\section*{Silicon transport in a chloride gas: what happens to the flux if \dots?}

Solid silicon at a hot source reacts with SiCl$_4$ to form SiCl$_2$ and SiCl$_3$. At a colder sink the reactions run backwards and silicon is deposited. This page derives the silicon flux between the two ends and then uses it to answer one question:

\begin{quote}
\textbf{Question.} Starting from the base case below, one condition is changed at a time: path length, total pressure, source temperature, sink temperature, or argon content. Does the silicon flux rise or fall, and by how much?
\end{quote}

For each change, predict the sign and a first-order size before reading the calculation.

\section*{The flux law}

\textbf{Premises.} Transport is steady and one-dimensional, with $z$ running from the source at $z=0$ to the sink at $z=L$. The gas is ideal and its total pressure $P$ is uniform. All pairs of gas species have the same diffusivity $D$, and thermal diffusion is left out. Silicon enters or leaves the gas at the two ends only. The solid takes up no chlorine, so the net chlorine flux is zero.

Let $y_i$ be the mole fraction of species $i$, $N_i$ its molar flux, $N=\sum_i N_i$ and $c$ the total molar concentration. The Stefan--Maxwell equations with one common diffusivity are
\begin{equation}
-c\,\frac{dy_i}{dz}=\frac{1}{D}\sum_j\left(y_jN_i-y_iN_j\right)=\frac{N_i-y_iN}{D},
\end{equation}
because $\sum_j y_j=1$. Hence
\begin{equation}
N_i=y_iN-cD\,\frac{dy_i}{dz}.
\label{eq:species}
\end{equation}
The term $y_iN$ is the Stefan flow: species $i$ is carried along by the net motion of the gas.

Now count atoms instead of molecules. Let $s_{\rm Si}$ and $s_{\rm Cl}$ be the mean numbers of Si and Cl atoms per gas molecule, weighted by mole fraction. Multiplying \eqref{eq:species} by the number of atoms per molecule and summing gives
\begin{equation}
J_{\rm Cl}=s_{\rm Cl}N-cD\,\frac{ds_{\rm Cl}}{dz}=0,
\qquad
J=s_{\rm Si}N-cD\,\frac{ds_{\rm Si}}{dz},
\end{equation}
where $J$ is the silicon flux. Reactions within the gas conserve atoms, so they do not alter these two balances. The first one fixes the Stefan flow,
\begin{equation}
N=cD\,\frac{d\ln s_{\rm Cl}}{dz}.
\label{eq:N}
\end{equation}
Inserting this in the second gives the flux law
\begin{equation}
\boxed{\,J=-cD\,s_{\rm Cl}\,\frac{d\lambda}{dz},\qquad \lambda=\frac{s_{\rm Si}}{s_{\rm Cl}}\,}
\label{eq:law}
\end{equation}
Where the gas is in equilibrium with solid silicon, the atom ratio $\lambda$ is the solubility of silicon per chlorine atom.

\textbf{The undiluted chloride gas.} SiCl$_4$, SiCl$_3$ and SiCl$_2$ each contain one silicon atom. Therefore $s_{\rm Si}=1$ everywhere and $\lambda=1/n$, where $n=s_{\rm Cl}$ is the mean chlorine number. The diffusion term $-cD\,ds_{\rm Si}/dz$ vanishes, and the whole silicon flux is Stefan flow. With uniform $cD$, \eqref{eq:law} integrates to
\begin{equation}
J=\frac{cD}{L}\,\Phi,\qquad
\Phi=\ln\frac{\lambda_{\rm h}}{\lambda_{\rm c}}=\ln\frac{n_{\rm c}}{n_{\rm h}},
\label{eq:phi}
\end{equation}
where h marks the hot source and c the cold sink. The prefactor holds the transport data and the driving term $\Phi$ holds the chemistry.

\section*{Gas composition at the ends}

At each end the gas is in equilibrium with solid silicon of unit activity. For $x=2,3,4$ write the reactions as
\begin{equation}
\left(1-\tfrac{x}{4}\right)\mathrm{Si(s)}+\tfrac{x}{4}\,\mathrm{SiCl_4}\rightleftharpoons \mathrm{SiCl}_x ,
\end{equation}
with reaction enthalpy $h_x$ and entropy $\sigma_x$, both independent of temperature in this model. With $t=(p_{\rm SiCl_4}/P^\circ)^{1/4}$, mass action gives
\begin{equation}
\frac{p_x}{P^\circ}=B_xt^x,\qquad B_x=\exp\!\left(\frac{\sigma_x}{R}-\frac{h_x}{RT}\right),\qquad B_4=1,
\end{equation}
and $t$ follows from the total pressure:
\begin{equation}
q(t)=t^4+B_3t^3+B_2t^2=\frac{P}{P^\circ}.
\label{eq:q}
\end{equation}
Angle brackets denote averages over the chloride molecules, so $n=\langle x\rangle$. Two more averages are needed below:
\begin{equation}
v=\frac{\langle x^2\rangle-n^2}{n^2},\qquad M=\frac{\langle x^2\rangle}{n}.
\end{equation}
Here $v$ is the squared relative spread of the chlorine number. It is zero if one species is alone. $M$ is the mean chlorine number of the molecule in which a randomly chosen chlorine atom sits.

\textbf{Base case.} The source is at 1400 K, the sink at 1200 K, $P=$ 100 kPa, $P^\circ=$ 100 kPa and $L=$ 10 cm. The thermochemical parameters are assumed: $h_2=$ 160 kJ/mol, $\sigma_2=$ 105 J/(mol K), $h_3=$ 150 kJ/mol and $\sigma_3=$ 65 J/(mol K). The diffusivity is also assumed: $D=$ 1 cm$^2$/s at 1300 K and $P^\circ$, varying as $T/P$. Since $c=P/(RT)$, the product $cD$ then depends on neither temperature nor pressure. All numbers below are results of this model.

\begin{center}
\begin{tabular}{lcc}
\hline
 & source & sink\\
\hline
SiCl$_4$ (mol \%) & 71.8 & 96.7\\
SiCl$_3$ (mol \%) & 0.49 & 0.072\\
SiCl$_2$ (mol \%) & 27.7 & 3.26\\
$n$ & 3.440 & 3.934\\
$\lambda=1/n$ & 0.2907 & 0.2542\\
$v$ & 0.0677 & 0.00818\\
$M$ & 3.673 & 3.966\\
\hline
\end{tabular}
\end{center}

The driving term is $\Phi=$ 0.134, and the silicon flux is 1.24 mmol/(m$^2$ s), directed from source to sink.

\section*{Change 1: the path is halved}

\textbf{Reasoning.} The end temperatures and the pressure stay the same, so both solubilities and $\Phi$ stay the same. Only $1/L$ changes, and the flux must double.

\textbf{Calculation.} Equation \eqref{eq:phi} gives 2.48 mmol/(m$^2$ s), twice the base value.

\section*{Change 2: the total pressure is doubled}

\textbf{Reasoning.} The prefactor $cD/L$ does not change, because $c$ doubles while $D$ halves. Pressure therefore acts through the chemistry. The reaction $\mathrm{Si}+\mathrm{SiCl_4}\rightleftharpoons2\,\mathrm{SiCl_2}$ increases the number of gas molecules, so compression pushes it back and lowers $\lambda$. This happens at both ends, and the sign of the flux change depends on which end responds more strongly.

To compare them, differentiate at fixed temperature. From \eqref{eq:q}, $d\ln P/d\ln t=n$. Weights proportional to $B_xt^x$ also give $dn/d\ln t=\langle x^2\rangle-n^2$. Dividing the two,
\begin{equation}
\frac{d\ln\lambda}{d\ln P}=-v,
\qquad
\frac{d\Phi}{d\ln P}=v_{\rm c}-v_{\rm h}.
\label{eq:press}
\end{equation}
The end with the larger $v$ responds more strongly. In the base case that is the source, so its solubility drops further and the flux falls. To first order the relative change is $(v_{\rm c}-v_{\rm h})\ln2/\Phi$, a decrease of 31 \%.

\textbf{Calculation.} Solving \eqref{eq:q} at both ends for the doubled pressure gives $\Phi=$ 0.0980. The flux falls by 27 \%.

\textbf{The same change from a low pressure.} Start instead at 0.1 kPa. The source gas now holds 99.0 mol \% SiCl$_2$ and has $v_{\rm h}=$ 0.0091. The sink gas is a mixture with $v_{\rm c}=$ 0.12. The sink now responds more strongly, and \eqref{eq:press} predicts a rise of 26 \% on doubling. The full solution gives a rise of 24 \%. The sign of a pressure effect thus depends on the starting point.

The silicon flux passes through a maximum between the two starting pressures, 0.1 kPa and 100 kPa, which are marked by vertical lines. The curve gives the full solution for the undiluted gas as a function of total pressure, with the source held at 1400 K, the sink at 1200 K and the path length at 10 cm. On the low-pressure side of the maximum a small compression raises the flux, and on the high-pressure side it lowers it.

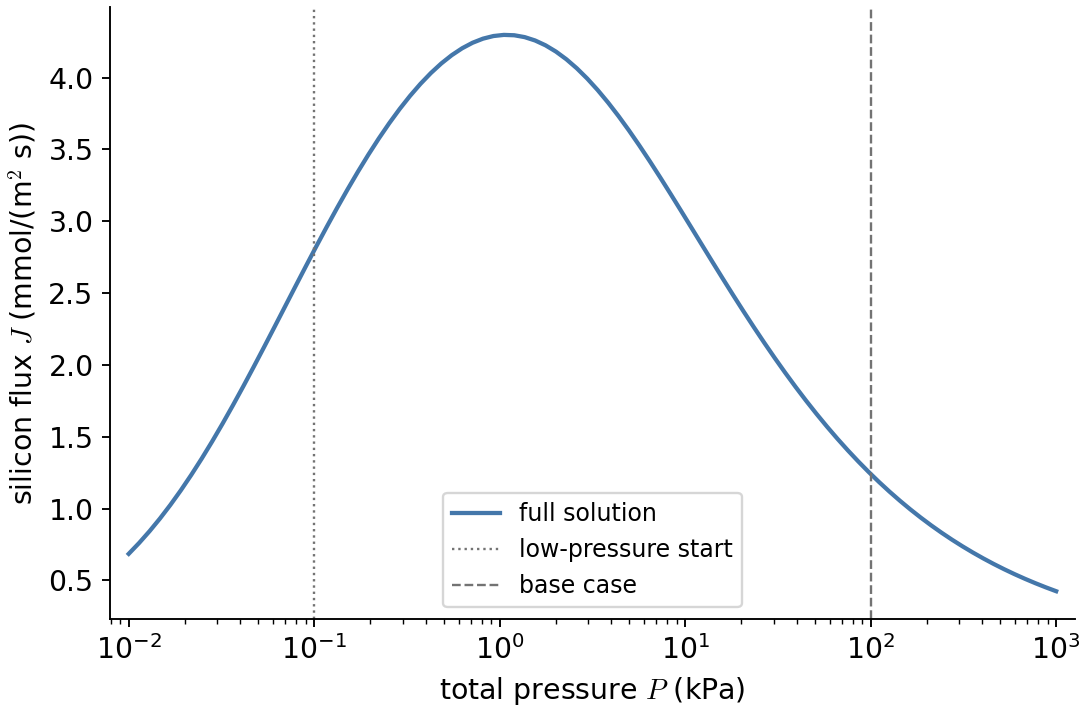

\section*{Change 3: the source is made hotter}

The source temperature is raised by 50 K, with the sink and the pressure held.

\textbf{Reasoning.} The reactions that take up silicon are endothermic, so heating should raise $\lambda_{\rm h}$ and with it the flux. With three species this needs a check, because they compete for the same total pressure.

Use $d\ln B_x/dT=h_x/(RT^2)$ and keep $q$ fixed. The condition $dq=0$ gives
\begin{equation}
\frac{d\ln t}{dT}=-\frac{\langle h\rangle}{nRT^2}.
\end{equation}
The mean chlorine number changes through $B_x$ and through $t$:
\begin{equation}
\frac{dn}{dT}=\frac{\langle xh\rangle-n\langle h\rangle}{RT^2}+\left(\langle x^2\rangle-n^2\right)\frac{d\ln t}{dT}
=\frac{\langle xh\rangle-\langle x^2\rangle\langle h\rangle/n}{RT^2}.
\end{equation}
Since $\ln\lambda=-\ln n$, writing out the averages pair by pair, with $h_4=0$, gives
\begin{equation}
\frac{d\ln\lambda}{dT}=\frac{8y_4y_2h_2+4y_4y_3h_3+y_3y_2(3h_2-2h_3)}{n^2RT^2}.
\label{eq:temp}
\end{equation}
Each term belongs to one reaction between two gas species and solid silicon. The last one is $\mathrm{Si}+2\,\mathrm{SiCl_3}\rightleftharpoons3\,\mathrm{SiCl_2}$, with enthalpy $3h_2-2h_3$. For the assumed enthalpies all three terms are positive at any composition, so heating the source raises the flux for a step of any size. The slope at the source, times the temperature step, predicts a rise of 50 \%.

\textbf{Calculation.} The new equilibrium at the source has $n_{\rm h}=$ 3.186. This gives $\Phi=$ 0.211, and the flux rises by 57 \%.

\section*{Change 4: the sink is made colder}

The sink temperature is lowered by the same 50 K, with the source held.

\textbf{Reasoning.} By \eqref{eq:temp}, cooling lowers $\lambda_{\rm c}$. The gas then leaves less silicon undeposited, and the flux rises. There is a ceiling, however. No molecule in the mixture has more than four chlorine atoms, so $n_{\rm c}\le4$ and
\begin{equation}
\Phi\le\ln\frac{4}{n_{\rm h}}.
\end{equation}
The sink gas is already mostly SiCl$_4$. Cooling it by any amount can raise the flux by at most 12 \%. For the present step, the slope at the sink predicts a rise of 8.2 \%.

\textbf{Calculation.} The new sink has $n_{\rm c}=$ 3.967, and the flux rises by 6.2 \%. This is less than the gain from heating the source by the same step.

\section*{Change 5: argon is added at constant total pressure}

The gas at the source now contains argon with mole fraction 0.1. Argon is assumed to share the common diffusivity, and its net flux is zero.

\textbf{Reasoning.} Two effects compete. Argon displaces chlorides, so there are fewer carriers for silicon. It also lowers the partial pressure of the chlorides, which raises $\lambda$ at both ends. The flux law can weigh the two.

Let $w$ be the argon mole fraction. Zero argon flux in \eqref{eq:species} gives $N=cD\,d\ln w/dz$, the same form as \eqref{eq:N}. The number of argon atoms per chlorine atom, $r=w/s_{\rm Cl}$, is therefore uniform along the path. From $s_{\rm Si}=1-w$ it follows that $\lambda s_{\rm Cl}=1-rs_{\rm Cl}$, so
\begin{equation}
s_{\rm Cl}=\frac{1}{\lambda+r},
\qquad
\Phi=\int_{\lambda_{\rm c}}^{\lambda_{\rm h}}\frac{d\lambda}{\lambda+r}
=\ln\frac{\lambda_{\rm h}+r}{\lambda_{\rm c}+r}.
\label{eq:argon}
\end{equation}
At fixed solubilities, adding $r$ to both brings the quotient closer to one and weakens the flux. The solubilities shift as well. The chloride pressure and the argon pressure must add up to $P$:
\begin{equation}
q(t)+r\,m(t)=\frac{P}{P^\circ},\qquad m(t)=4t^4+3B_3t^3+2B_2t^2 .
\label{eq:qr}
\end{equation}
Here $s_{\rm Cl}=mP^\circ/P$. At $r=0$, \eqref{eq:qr} gives $dt/dr=-m/q'$, where primes denote $d/dt$. With $m'/q'=\langle x^2\rangle/n=M$,
\begin{equation}
\frac{d\ln s_{\rm Cl}}{dr}=-M,
\qquad
\frac{d\Phi}{dr}=-(M_{\rm c}-M_{\rm h}).
\end{equation}
This slope contains both effects. In the base case $M$ is larger at the sink, where more of the chlorine sits in SiCl$_4$. The loss of carriers wins and the flux falls. With $r\approx w_{\rm h}/n_{\rm h}$ to first order, the predicted decrease is 6.4 \%.

\textbf{Calculation.} At the source, $q=(1-w_{\rm h})P/P^\circ$ fixes the composition and gives $r=$ 0.0325. Equation \eqref{eq:qr} then fixes the sink, where the argon mole fraction is 0.113. Equation \eqref{eq:argon} gives $\Phi=$ 0.125, and the flux falls by 6.5 \%. Argon is enriched at the sink because the Stefan flow carries it there until back-diffusion balances the flow.

\section*{Summary}

\begin{center}
\begin{tabular}{lcc}
\hline
Change from the base case & first-order prediction & full solution\\
\hline
Path halved & doubled & doubled\\
Pressure doubled & $-$31 \% & $-$27 \%\\
Source hotter by 50 K & $+$50 \% & $+$57 \%\\
Sink colder by 50 K & $+$8.2 \% & $+$6.2 \%\\
Argon fraction 0.1 at source & $-$6.4 \% & $-$6.5 \%\\
\hline
\end{tabular}
\end{center}

For a new change, proceed in this order:
\begin{enumerate}
\item Check whether $cD/L$ changes. If so, the flux scales with it.
\item Find the shift of $\ln\lambda$ at each end. In the undiluted gas, the source shift minus the sink shift is the change in $\Phi$.
\item If an inert gas is present, use \eqref{eq:argon} in place of \eqref{eq:phi}, since $s_{\rm Cl}$ is then no longer $1/\lambda$.
\end{enumerate}